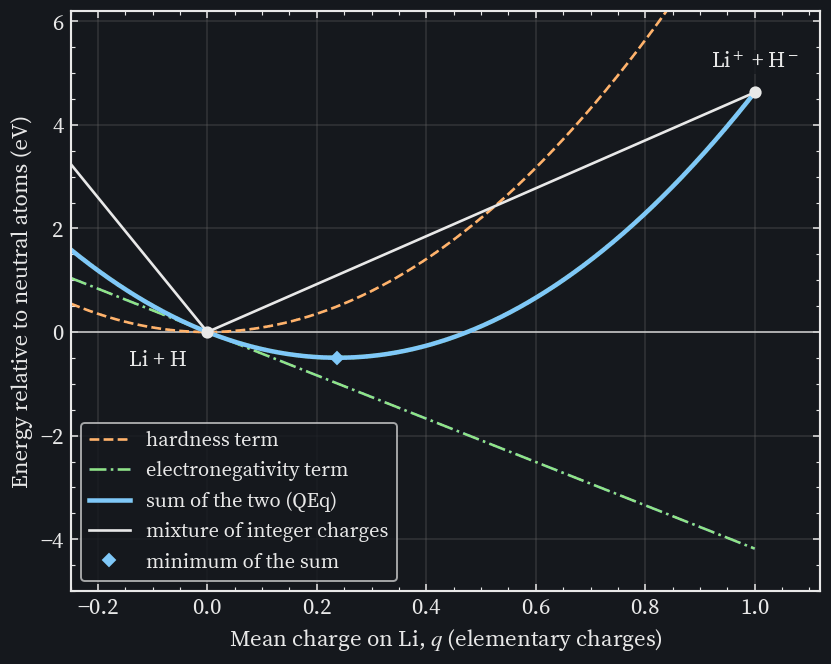

**Task.** Lithium and hydrogen stand infinitely far apart. Cover the legend. Which curve gives the lowest energy the pair can really have at each mean charge $q$? Use that curve alone to explain why the neutral atoms are stable, and to predict where the diamond lies.

**Reasoning.** The curve must pass through both white points, since these are the energies of whole atoms and whole ions, calculated from the free atoms' ionisation energies and electron affinities. Only two curves do.

Halfway between the points, at $q=0.5$, they disagree strongly. With no coupling between the atoms, a mean charge of one half means that half of the pairs have transferred an electron and half have not. The energy must then be half that of the ion pair. Check which curve obeys this: it is the one made of straight pieces.

Its corner explains the stability. To the right of $q=0$ it climbs by about 4.6 eV per charge; to the left, where Li gains the electron, by about 13 eV per charge. Transfer costs energy in either direction, so the lowest point is pinned at exactly zero charge.

The smooth curve through the same points is charge equilibration (QEq), which replaces the corner by a parabola. Its two ingredients can be recovered from the corner:

- The mean of the two slopes, $(4.6-13)/2=-4.2$ eV per charge, is the slope of the dash-dotted line.
- The jump in slope, $4.6+13=17.6$ eV, spread over a full unit of charge, is the curvature of the dashed parabola.

Near $q=0$ a linear gain always beats a quadratic cost, so the sum must dip below zero. It turns where the two slopes cancel:

$$17.6\,q=4.2 .$$

Solve for $q$ and compare with the diamond. The fractional charge there, and the binding that comes with it, exist only because the corner was rounded off; the real separated atoms have neither.